Water-vapour limit for the nitridation of sapphire by ammonia

1. Result and conventions

Ammonia can turn the surface of sapphire into aluminium nitride by the reaction

Al₂O₃(s) + 2 NH₃(g) → 2 AlN(s) + 3 H₂O(g).

Water is a product, so water vapour in the gas opposes the reaction. The limit derived here is the water pressure at which the driving force vanishes.

Pressures enter as ratios to the standard pressure p° = 1 bar:

a = p(NH₃)/p°
w = p(H₂O)/p°

Both are pure numbers, equal to the partial pressures expressed in bar. They refer to the gas at the place of reaction. The equilibrium constant K belongs to the reaction exactly as written above, with both solids at unit activity. An AlN skin can then form by this reaction only if

w < (K a²)^(1/3).

Equality means that oxide, nitride and gas coexist. A larger w drives the reaction backwards, from nitride to oxide.

Two derivations follow. Route A finds the direction in which the Gibbs energy falls. Route B counts the forward and backward steps at a moving oxide–nitride front, and uses no Gibbs energy.

2. Route A: the slope of the Gibbs energy

Step A1. Count the material.

Let the system start with N_O mol of Al₂O₃, N_N mol of AlN, N_A mol of ammonia, N_W mol of water vapour and N_C mol of a gas that takes no part. After the reaction has advanced by ξ mol, the amounts are

Al₂O₃: N_O − ξ
AlN: N_N + 2ξ
NH₃: n_A = N_A − 2ξ
H₂O: n_W = N_W + 3ξ
inert gas: n_C = N_C

The total amount of gas is n = N_A + N_W + N_C + ξ. It grows by one mole per mole of reaction, because three gas molecules replace two.

Step A2. Write the Gibbs energy.

The temperature T and the total pressure p are held fixed. An ideal gas i in the mixture has the chemical potential

μᵢ = μᵢ° + RT ln(nᵢ p/(n p°)),

where R is the gas constant. A solid at unit activity has its standard chemical potential μ°. Summing amount times chemical potential gives

G(ξ) = (N_O − ξ) μ°(Al₂O₃) + (N_N + 2ξ) μ°(AlN) + Σ nᵢ μᵢ,

with the sum over the three gases.

Step A3. Differentiate.

The standard terms are linear in ξ. Together they contribute the standard reaction Gibbs energy

ΔG° = 2μ°(AlN) + 3μ°(H₂O) − μ°(Al₂O₃) − 2μ°(NH₃).

The logarithmic terms need the product rule. With a prime for d/dξ,

d/dξ Σ nᵢ ln(nᵢ p/(n p°)) = Σ nᵢ′ ln(nᵢ p/(n p°)) + Σ nᵢ′ − (n′/n) Σ nᵢ.

Since Σ nᵢ = n and Σ nᵢ′ = n′, the last two terms cancel. The changes in amount are n_A′ = −2, n_W′ = 3 and n_C′ = 0, which leaves

dG/dξ = ΔG° + RT (3 ln w − 2 ln a) = ΔG° + RT ln Q,

where Q = w³/a² is the reaction quotient.

Step A4. Apply the second law.

At fixed T and p, with no work other than expansion work, a spontaneous change lowers G. Formation of AlN means dξ > 0, so it requires dG/dξ < 0:

RT ln Q < −ΔG°.

Define K = exp(−ΔG°/(RT)). The exponential function is increasing, so the condition becomes Q < K, or

w³ < K a².

The cube root is also increasing, and therefore

w < (K a²)^(1/3).

Step A5. Check that a finite advance cannot evade the condition.

The slope in A3 belongs to one value of ξ. As ξ grows at fixed total pressure, the water fraction (N_W + 3ξ)/(N + ξ), with N the initial amount of gas, has the derivative

(3N − N_W)/(N + ξ)².

This is positive because N_W cannot exceed N. The ammonia fraction falls, because its numerator shrinks while its denominator grows. Hence Q rises throughout the forward reaction. If Q ≥ K at the start, the slope is positive at every later ξ, and no forward advance, small or large, lowers G. This proves the words "only if".

3. Route B: the balance of steps at a moving front

Step B1. Choose a reaction cycle.

Consider a front between sapphire and an existing patch of AlN. Each front site holds one Al₂O₃ unit that is being converted. The model assumes the following reversible steps:

state 0 → 1: Al₂O₃ + NH₃ → Al₂O₃·NH₃
state 1 → 2: Al₂O₃·NH₃ → Al₂O₂NH + H₂O
state 2 → 3: Al₂O₂NH + NH₃ → Al₂O₂NH·NH₃
state 3 → 4: Al₂O₂NH·NH₃ → Al₂ON₂H₂ + H₂O
state 4 → 0: Al₂ON₂H₂ → 2 AlN + H₂O

The formulas count atoms and make no claim about bonding. Adding the five lines gives the overall reaction. After the last step the next Al₂O₃ unit is exposed, so the site is again in state 0 and the front has moved on by one unit.

Step B2. Write the rates.

Let fᵢ be the forward rate out of state i, and bᵢ the rate of the reverse of that same step. A step that takes up a gas molecule has a rate proportional to the pressure of that gas. A step that takes up none has a rate independent of pressure. With constants kᵢ (forward) and kᵢ′ (backward) that depend on temperature alone,

f₀ = k₀ a, b₀ = k₀′
f₁ = k₁, b₁ = k₁′ w
f₂ = k₂ a, b₂ = k₂′
f₃ = k₃, b₃ = k₃′ w
f₄ = k₄, b₄ = k₄′ w

Step B3. Impose a steady state.

Let θᵢ be the fraction of front sites in state i. In a steady state no state gains or loses population, so the same net rate J passes through every step:

J = fᵢ θᵢ − bᵢ θᵢ₊₁, with θ₅ = θ₀.

J is the number of units converted per site and time. A positive J means that the nitride grows; a negative J means that it shrinks.

Step B4. Solve for J.

Write rᵢ = fᵢ/bᵢ. Each balance then gives

θᵢ₊₁ = rᵢ θᵢ − J/bᵢ.

Start from θ₀ and insert each result in the next. After five steps the site is back at its starting state:

θ₀ = Γ θ₀ − J S,

with

Γ = r₀ r₁ r₂ r₃ r₄
S = r₁r₂r₃r₄/b₀ + r₂r₃r₄/b₁ + r₃r₄/b₂ + r₄/b₃ + 1/b₄.

Hence

J = θ₀ (Γ − 1)/S.

Step B5. Read off the sign.

All rates are positive, so S > 0. The fraction θ₀ is positive too. If any fraction were zero, that state would lose nothing, and a steady state would require that it gain nothing. Its two neighbours feed it at positive rates, so they would have to be empty as well. Repeating the argument would empty all five states, which contradicts a sum of 1. The sign of J is therefore the sign of Γ − 1.

Insert the rates of B2. Two forward steps contain a and three backward steps contain w, so

Γ = κ a²/w³, where κ = k₀k₁k₂k₃k₄/(k₀′k₁′k₂′k₃′k₄′).

The nitride grows only if Γ > 1, which means w³ < κ a².

Step B6. Identify κ.

Enclose both solids with the gas until equilibrium is reached. The value of w³/a² in that gas is the equilibrium constant K. By detailed balance each step then runs equally often in both directions:

fᵢ θᵢ = bᵢ θᵢ₊₁ for every i.

Multiply the five equations. Each θ appears once on either side and cancels, leaving Γ = 1. Thus κ = w³/a² at equilibrium, which is K. Since κ depends on temperature alone, it keeps this value when the pressures are changed. The growth condition becomes

w < (K a²)^(1/3).

Step B7. Connect the two routes.

In route A the slope dG/dξ vanishes at Q = exp(−ΔG°/(RT)). This is the same equilibrium quotient that B6 calls K, so both routes contain the same constant. It follows that

Γ = K/Q = exp(−(dG/dξ)/(RT)).

A negative slope of G and a positive front speed are the same condition. Route B also shows what the limit leaves open. If all ten rate constants are multiplied by λ, then Γ and the fractions θᵢ stay the same, S is divided by λ, and J is multiplied by λ. The limit fixes the direction of the front but not its speed.

4. What each route assumes

Route A assumes:

• Temperature and total pressure are uniform and fixed, and the only work is expansion work.
• The gases are ideal.
• Both solids have unit activity. This leaves out interface energy, strain, dissolved impurities and the effect of total pressure on the solids.
• The stated reaction is the only one that changes the amounts during the advance ξ.

Route B assumes:

• The front moves steadily, and every converted unit leaves the same surroundings behind. This is the counterpart of unit solid activities.
• A patch of AlN is already present, so the cost of starting the first patch is not included.
• Every step is reversible, and its rate follows the pressure law of B2.
• Detailed balance holds at equilibrium.
• Conversion proceeds through a single cycle with two ammonia uptakes and three water releases. Their order may be changed: this alters S, but leaves the factor a²/w³ in Γ.

Route A needs no mechanism and no rate law. Route B needs no chemical potential and no reaction Gibbs energy.

The solid-activity premise can be relaxed within route A. Suppose that forming the skin costs an extra Gibbs energy g per mole of reaction, for example through strain. The slope becomes ΔG° + g + RT ln Q, and the limit becomes

w < (K a²)^(1/3) exp(−g/(3RT)).

A positive g lowers the permitted water pressure.

5. Ammonia with 1 ppm of water

The feed is ammonia with a water mole fraction y of 1 ppm, at a total pressure of 100 mbar and a temperature of 1300 K. The numbers below belong to a model reaction with an assumed enthalpy ΔH° = 400 kJ/mol and an assumed entropy ΔS° = 170 J/(mol K), both taken as independent of temperature.

First find the equilibrium constant:

ΔG° = ΔH° − TΔS° = 179 kJ/mol
K = exp(−ΔG°/(RT)) = 6.42 × 10⁻⁸

Then find the pressures in the feed:

p(H₂O) = y p = 1.00 × 10⁻⁷ bar
p(NH₃) = (1 − y) p = 0.100 bar

The limit at this ammonia pressure is

p(H₂O) < 8.63 × 10⁻⁴ bar.

The water pressure of the feed lies below the limit by a factor of 8630. The slope of the Gibbs energy is −294 kJ/mol. It is negative although ΔG° is positive, because the small water pressure makes RT ln Q strongly negative. In this model the feed permits nitridation.

The limit as a water fraction. Put w = y p/p° and a = (1 − y) p/p° into w³ < K a²:

y³/(1 − y)² < K p°/p.

The left side increases with y. The model therefore permits water fractions up to 0.858 % at this total pressure. Lowering the total pressure raises the right side, and with it the permitted fraction.

The effect of temperature. At fixed a, the limiting value w_lim = (K a²)^(1/3) obeys

d ln w_lim/dT = ΔH°/(3RT²).

With a positive ΔH° the limit rises on heating. For the given feed, ΔH° − TΔS° + RT ln Q < 0 gives

T > ΔH°/(ΔS° − R ln Q) = 749 K.

The water pressure p(H₂O) is plotted on a logarithmic scale against temperature, with the ammonia pressure held at 0.100 bar. Below the rising curve the model permits nitridation; above it the reaction runs from nitride to oxide. The curve crosses the water pressure of the feed, 1.00 × 10⁻⁷ bar, at 749 K.

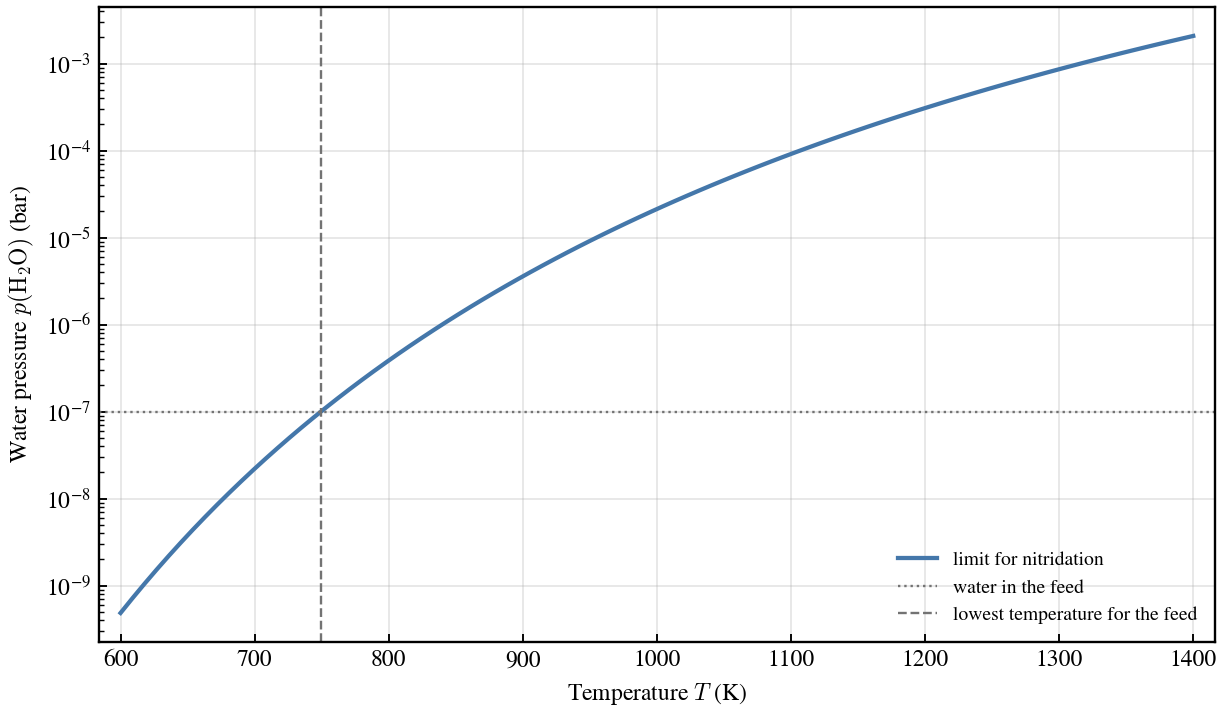

Water made by the reaction. The limit applies to all the water at the surface, including the product. Take one mole of feed gas, keep it in contact with sapphire at fixed T and p, and let it react until the slope of G is zero:

(y + 3ξ)³ p/[(1 − y − 2ξ)² (1 + ξ) p°] = K.

The solution is ξ = 0.00287 mol, which corresponds to 0.00574 mol of AlN. The water pressure has then risen to 8.58 × 10⁻⁴ bar, and the reaction stops.

Ammonia lost before the surface. Suppose that an assumed fraction δ = 0.5 of the ammonia has decomposed by 2 NH₃ → N₂ + 3 H₂ upstream. One mole of feed then becomes 1 + (1 − y)δ mol of gas, so

p(NH₃) = (1 − y)(1 − δ) p/[1 + (1 − y)δ] = 0.0333 bar.

For the reaction with the remaining ammonia, the limit falls to 4.15 × 10⁻⁴ bar. The value of a must therefore come from the ammonia that reaches the surface, not from the ammonia that enters the reactor.